# Abel's identity and reduction of order

A linear second-order differential equation has two independent solutions. Abel's identity gives their Wronskian without solving the equation, and reduction of order turns one known solution into the second by a single integral. Both results are derived below. They are then applied to current conservation in a semiconductor heterostructure and to a slow ion that polarizes an atom in a model process gas.

## 1. Premises and conventions

The equation is

$$y''+p(z)\,y'+q(z)\,y=0, \qquad (1)$$

where a prime means $d/dz$. The coefficients $p$ and $q$ are analytic in a simply connected region $D$ of the complex plane, and $z_0$ is a point of $D$.

The existence and uniqueness theorem for linear equations then applies: for any prescribed values $y(z_0)$ and $y'(z_0)$ there is one solution, and it is analytic throughout $D$. In particular, a solution with $y(z_0)=y'(z_0)=0$ vanishes identically.

The Wronskian of two functions is defined with the sign convention

$$W(f,g)=f\,g'-f'\,g .$$

The exponential factor that appears repeatedly is

$$E(z)=\exp\left(-\int_{z_0}^{z}p(\zeta)\,d\zeta\right),\qquad E'=-p\,E,\qquad E(z_0)=1 .$$

By Cauchy's theorem the integral does not depend on the path within $D$, so $E$ is single-valued. As an exponential it has no zero.

On a real interval it is enough that $p$ and $q$ are continuous. The existence theorem holds there too, with twice differentiable solutions, and the derivations of Sections 2 and 3 carry over word for word.

## 2. Abel's identity

Let $y_1$ and $y_2$ solve (1), and write $W=W(y_1,y_2)$. Differentiation gives

$$W'=y_1'y_2'+y_1y_2''-y_1''y_2-y_1'y_2'=y_1y_2''-y_1''y_2 .$$

Equation (1) replaces each second derivative:

$$W'=y_1(-p\,y_2'-q\,y_2)+(p\,y_1'+q\,y_1)y_2 .$$

The two terms with $q$ cancel. What remains is

$$W'=-p\,(y_1y_2'-y_1'y_2)=-p\,W .$$

To solve this first-order equation, differentiate the quotient $W/E$:

$$\left(\frac{W}{E}\right)'=\frac{W'E-WE'}{E^2}=\frac{-pWE+pWE}{E^2}=0 .$$

The quotient is therefore constant. Its value at $z_0$ is $W(z_0)$, which gives **Abel's identity**:

$$W(z)=W(z_0)\,\exp\left(-\int_{z_0}^{z}p(\zeta)\,d\zeta\right). \qquad (2)$$

Three consequences follow.

1. **Zero everywhere or nowhere.** Since $E$ has no zero, $W$ vanishes either at every point of $D$ or at none.
2. **Test of independence.** If $W(z_0)=0$, the pairs $(y_1,y_1')$ and $(y_2,y_2')$ at $z_0$ are linearly dependent. Some nontrivial combination $c_1y_1+c_2y_2$ then has zero value and zero slope at $z_0$, so it vanishes identically. Conversely, if such a combination vanishes identically, so does its derivative, and the determinant $W$ is zero. Hence the solutions are independent if and only if $W\neq0$.
3. **General solution.** If $W(z_0)\neq0$, the two linear equations that match $c_1y_1+c_2y_2$ to the value and slope of a given solution $y$ at $z_0$ can be solved for $c_1$ and $c_2$. By uniqueness, $y=c_1y_1+c_2y_2$ throughout $D$.

If $p=0$, then $E=1$ and the Wronskian is constant.

## 3. Reduction of order

Suppose that one solution $y_1$, not identically zero, is known. In a part of $D$ where $y_1\neq0$, write the second solution as $y_2=y_1v$. Its derivatives are

$$y_2'=y_1'v+y_1v',\qquad y_2''=y_1''v+2y_1'v'+y_1v'' .$$

Insertion into (1) and collection of the terms gives

$$(y_1''+p\,y_1'+q\,y_1)\,v+y_1v''+(2y_1'+p\,y_1)\,v'=0 .$$

The first bracket is zero because $y_1$ is a solution. Since $v$ itself has dropped out, the remainder is a first-order equation for $v'$:

$$v''=-\left(p+\frac{2y_1'}{y_1}\right)v' .$$

The function $v'=E/y_1^2$ satisfies it, as differentiation shows:

$$\left(\frac{E}{y_1^2}\right)'=\frac{-pE}{y_1^2}-\frac{2y_1'E}{y_1^3}=-\left(p+\frac{2y_1'}{y_1}\right)\frac{E}{y_1^2}.$$

One more integration yields the **reduction-of-order formula**

$$y_2(z)=y_1(z)\int^{z}\frac{E(\zeta)}{y_1(\zeta)^2}\,d\zeta . \qquad (3)$$

The Wronskian of this pair is

$$W(y_1,y_2)=y_1(y_1'v+y_1v')-y_1'y_1v=y_1^2v'=E .$$

It has no zero, so $y_2$ is independent of $y_1$. A different integration constant in (3) adds a multiple of $y_1$ to $y_2$ and leaves $W$ unchanged. A constant factor in $v'$ multiplies $y_2$ and $W$ by that factor.

## 4. Passing a zero of the known solution

The integrand of (3) is singular wherever $y_1$ is zero. In the complex plane the path can go around such a point. It remains to show that passing above it and passing below it give the same result.

Let $y_1(z_1)=0$ and put $\zeta=z-z_1$. The slope $c=y_1'(z_1)$ is not zero, since otherwise $y_1$ would vanish identically. Equation (1) at $z_1$ reads $y_1''(z_1)=-p_1c$, with $p_1=p(z_1)$. The Taylor expansion is therefore

$$y_1=c\,\zeta\left(1-\frac{p_1}{2}\zeta+\dots\right),\qquad \frac{1}{y_1^2}=\frac{1}{c^2\zeta^2}\left(1+p_1\zeta+\dots\right).$$

From $E'=-pE$ one has $E=E(z_1)(1-p_1\zeta+\dots)$. In the product the terms linear in $\zeta$ cancel:

$$\frac{E}{y_1^2}=\frac{E(z_1)}{c^2}\left(\frac{1}{\zeta^2}+\text{a function analytic at }\zeta=0\right).$$

The residue is zero. The zeros of $y_1$ are isolated, so a closed curve in $D$ encloses a finite number of them. By the residue theorem the integral of $E/y_1^2$ around the curve vanishes, and $v$ is single-valued. Near $z_1$ it behaves as $-E(z_1)/(c^2\zeta)$, and the factor $y_1$ in (3) cancels this simple pole. The second solution thus continues analytically through the zero.

**Example.** Legendre's equation of degree 1 is $(1-x^2)y''-2xy'+2y=0$. On $-1<x<1$ it has the solution $y_1=x$, and $p=-2x/(1-x^2)$. With $z_0=0$,

$$E=\exp\left(\int_0^x\frac{2w}{1-w^2}\,dw\right)=\frac{1}{1-x^2}.$$

Partial fractions give

$$v=\int^x\frac{dw}{w^2(1-w^2)}=\int^x\left(\frac{1}{w^2}+\frac{1}{1-w^2}\right)dw=-\frac1x+\operatorname{artanh}x ,$$

and hence $y_2=x\operatorname{artanh}x-1$. The integral has a pole at $x=0$, while $y_2$ has the finite value $-1$ there.

## 5. Abel's identity as current conservation

Consider an electron in a one-dimensional heterostructure with a real potential $V(x)$, a real energy $\mathcal E$ and a positive effective mass $m(x)$. The model equation is

$$-\frac{\hbar^2}{2}\frac{d}{dx}\left(\frac{1}{m}\frac{d\psi}{dx}\right)+V\psi=\mathcal E\psi .$$

Let $V$ be continuous and $m$ continuously differentiable. Carrying out the derivative and multiplying by $-2m/\hbar^2$ gives

$$\psi''-\frac{m'}{m}\psi'+\frac{2m}{\hbar^2}(\mathcal E-V)\psi=0 .$$

This has the form (1) with $p=-m'/m$, so that $E=m(x)/m(x_0)$. Since all coefficients are real, $\psi^*$ is a solution together with $\psi$. Abel's identity then states that

$$\frac{W(\psi^*,\psi)}{m}=\text{constant}. \qquad (4)$$

Let $V$ and $m$ be constant on the far left, with mass $m_1$ and real wave number $k_1>0$, and constant on the far right, with $m_2$ and $k_2>0$. A wave arriving from the left has the form

$$\psi=e^{ik_1x}+\rho\,e^{-ik_1x}\ \text{(left)},\qquad \psi=t\,e^{ik_2x}\ \text{(right)}.$$

On the left,

$$\psi^*\psi'=ik_1\left(1-|\rho|^2+\rho^*e^{2ik_1x}-\rho\,e^{-2ik_1x}\right).$$

The last two terms are the difference between a complex conjugate and its original, which is imaginary. Multiplied by $ik_1$ they become real. Because $W(\psi^*,\psi)=\psi^*\psi'-(\psi^*\psi')^*$, a real contribution cancels, and

$$W_{\text{left}}=2ik_1(1-|\rho|^2),\qquad W_{\text{right}}=2ik_2|t|^2 .$$

Equation (4) equates $W_{\text{left}}/m_1$ and $W_{\text{right}}/m_2$. With the reflection probability $R=|\rho|^2$,

$$R+\frac{k_2m_1}{k_1m_2}|t|^2=1 . \qquad (5)$$

For equal masses this becomes $R+(k_2/k_1)|t|^2=1$.

At an abrupt interface $m'$ does not exist, and the matching conditions replace the differential equation: $\psi$ and $\psi'/m$ are continuous. Then

$$\frac{W}{m}=\psi^*\frac{\psi'}{m}-\frac{\psi^{*\prime}}{m}\psi$$

is continuous as well, and (5) still holds. For a single interface at $x=0$ with $g_j=k_j/m_j$, the conditions are $1+\rho=t$ and $g_1(1-\rho)=g_2t$. They give

$$\rho=\frac{g_1-g_2}{g_1+g_2},\qquad t=\frac{2g_1}{g_1+g_2},$$

and (5) becomes $[(g_1-g_2)^2+4g_1g_2]/(g_1+g_2)^2=1$.

## 6. Ion and atom at zero energy

A Li$^+$ ion meets a neutral, spherically symmetric atom in a model process gas. The ion is treated as a point charge $e$, and the atom responds linearly with polarizability $4\pi\varepsilon_0\alpha'$, where $\alpha'$ has the dimension of a volume. The field of the ion at distance $r$ is $F=e/(4\pi\varepsilon_0r^2)$. The energy of the induced dipole in this field is

$$V(r)=-\frac12\,4\pi\varepsilon_0\alpha'F^2=-\frac{C_4}{r^4},\qquad C_4=\frac{\alpha'e^2}{8\pi\varepsilon_0}.$$

For relative motion with reduced mass $\mu$ and zero angular momentum, let $u(r)$ be $r$ times the radial wave function. At zero energy the Schrödinger equation is

$$u''+\frac{\beta^2}{r^4}u=0,\qquad \beta=\frac{\sqrt{2\mu C_4}}{\hbar}, \qquad (6)$$

where a prime now means $d/dr$. The length $\beta$ sets the scale. The coefficient is analytic in the half-plane $\operatorname{Re}r>0$, which serves as $D$.

**First solution.** Put $u=r\,f(s)$ with $s=\beta/r$, so that $ds/dr=-\beta/r^2$. Then

$$u'=f-\frac{\beta}{r}\frac{df}{ds},\qquad u''=-\frac{\beta}{r^2}\frac{df}{ds}+\frac{\beta}{r^2}\frac{df}{ds}+\frac{\beta^2}{r^3}\frac{d^2f}{ds^2}=\frac{\beta^2}{r^3}\frac{d^2f}{ds^2}.$$

Equation (6) becomes $d^2f/ds^2+f=0$. The choice $f=\sin s$ gives

$$y_1=r\sin\frac{\beta}{r}.$$

**Second solution.** Here $p=0$ and $E=1$. Formula (3) requires

$$v(r)=\int^r\frac{dw}{w^2\sin^2(\beta/w)}=\frac1\beta\cot\frac{\beta}{r}. \qquad (7)$$

The derivative of the right-hand side confirms this: the derivative of the cotangent is $-1/\sin^2$, and its product with $-\beta/r^2$, divided by $\beta$, is the integrand. The integration constant has been set to zero. Hence

$$y_2=y_1v=\frac{r}{\beta}\cos\frac{\beta}{r},\qquad W(y_1,y_2)=1 .$$

**Crossing a zero.** The zeros of $y_1$ lie at $r=\beta/(n\pi)$ with $n=1,2,\dots$ One of them, $n=1$, lies between $r=\beta/4$ and $r=\beta/2$. Along a path that avoids it in the complex plane, the integral (7) between these two points is $(\cot2-\cot4)/\beta$, or −1.32 in units of $1/\beta$. The result is negative although the integrand is positive at every regular point of the real interval. An integral along the real axis would diverge at the double pole.

**Why both solutions are needed.** For $r>0$ one has $|y_1|\le r$ and $|y_2|\le r/\beta$. Both functions tend to zero as $r\to0$, so the condition $u(0)=0$ does not select one of them. The model needs a further condition at short range. A hard wall at radius $r_0$ supplies it: $u(r_0)=0$.

## 7. Scattering length from the second solution

Take $\sin(\beta/r_0)\neq0$. The combination that vanishes at the wall is

$$u=y_2-v(r_0)\,y_1 .$$

For large $r$ the Taylor series of sine and cosine give

$$y_1=\beta-\frac{\beta^3}{6r^2}+\dots,\qquad y_2=\frac r\beta-\frac{\beta}{2r}+\dots$$

Therefore $\beta u$ approaches $r-\beta^2v(r_0)$. The scattering length $a$ is defined by the large-distance form $u\propto r-a$ at zero energy. Comparison gives

$$a=\beta^2v(r_0)=\beta\cot\frac{\beta}{r_0}. \qquad (8)$$

The scattering length is thus the reduction-of-order integral (7), taken at the wall and multiplied by $\beta^2$. Its sensitivity to the wall radius follows from the integrand:

$$\frac{da}{dr_0}=\beta^2v'(r_0)=\frac{\beta^2}{y_1(r_0)^2}=\frac{(\beta/r_0)^2}{\sin^2(\beta/r_0)}\ \ge\ \left(\frac{\beta}{r_0}\right)^2 . \qquad (9)$$

The sine addition theorem also brings the wave function into the form

$$u=\frac{r}{\beta}\,\frac{\sin(\beta/r_0-\beta/r)}{\sin(\beta/r_0)} .$$

Its zeros outside the wall satisfy $\beta/r=\beta/r_0-n\pi>0$ with $n=1,2,\dots$ Their number is the integer part of $\beta/(\pi r_0)$.

## 8. Numerical illustration

The Li$^+$ ion has a mass of 7 amu and the model atom a mass of 28 amu. The polarizability volume $\alpha'=$ 5 Å$^3$ and the wall radius $r_0=$ 0.4 nm are assumed parameters of the model.

1. **Reduced mass.** The product of the masses divided by their sum is $\mu=$ 5.60 amu.
2. **Potential strength.** The polarizability volume gives $C_4=$ 3.60 meV nm$^4$.
3. **Length scale.** Equation (6) gives $\beta=$ 31.1 nm.
4. **Phase at the wall.** The argument of the cotangent is $\beta/r_0=$ 77.64 rad. The wave function has 24 zeros outside the wall.
5. **Scattering length.** Equation (8) gives $a=$ −24.8 nm.
6. **Sensitivity.** Equation (9) gives $da/dr_0=$ 9860, a pure number.

The scattering length is negative: the straight line that $u$ approaches at large distance, extended inward, reaches zero at a negative value of $r$. By the last step, $a$ initially changes by 9860 times any small shift of the wall. The value of $a$ therefore belongs to the assumed pair $\alpha'$ and $r_0$, whereas the two solutions $r\sin(\beta/r)$ and $(r/\beta)\cos(\beta/r)$ hold for every $\beta>0$.

The scattering length rises with the wall radius throughout the interval shown and changes sign slightly above the assumed radius. The curve is equation (8) with the masses fixed at 7 amu and 28 amu and the polarizability volume at 5 Å$^3$. The straight line has the slope from equation (9) at $r_0=$ 0.4 nm and represents the change of $a$ only for small shifts of the wall.

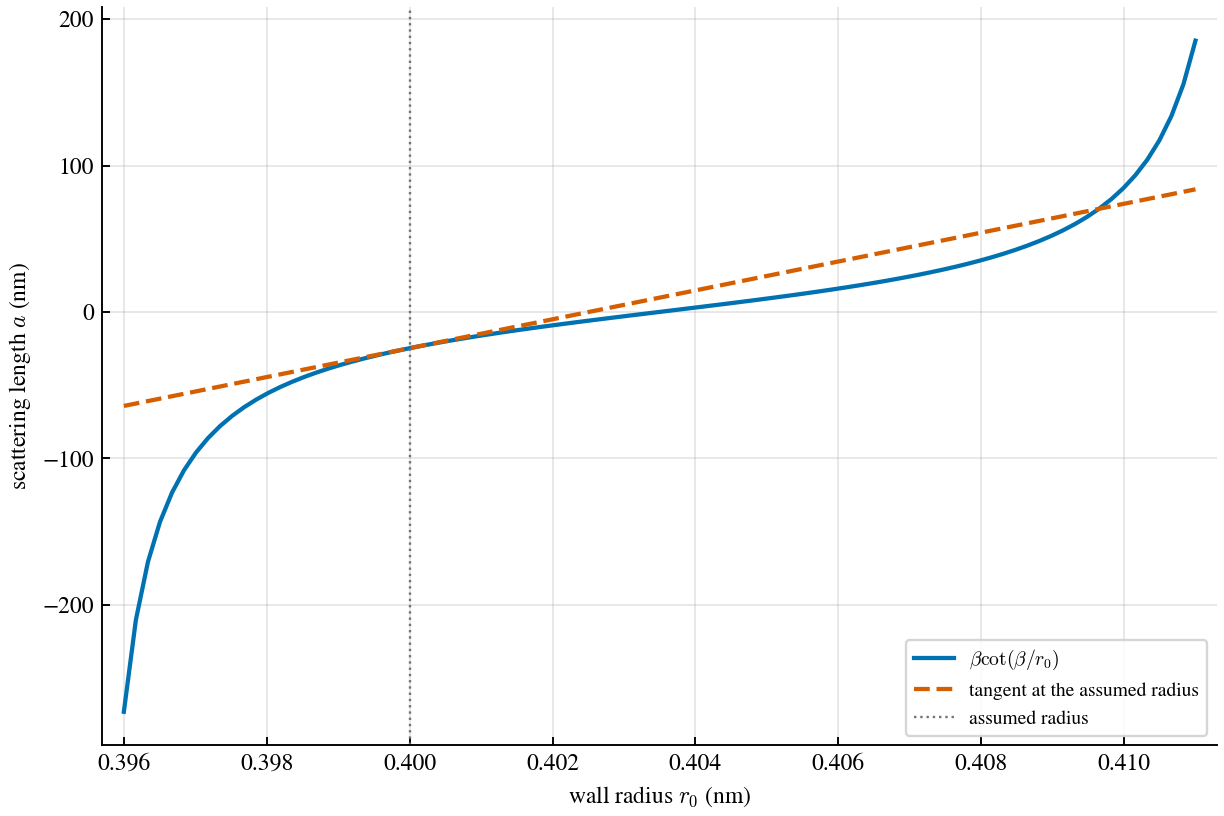

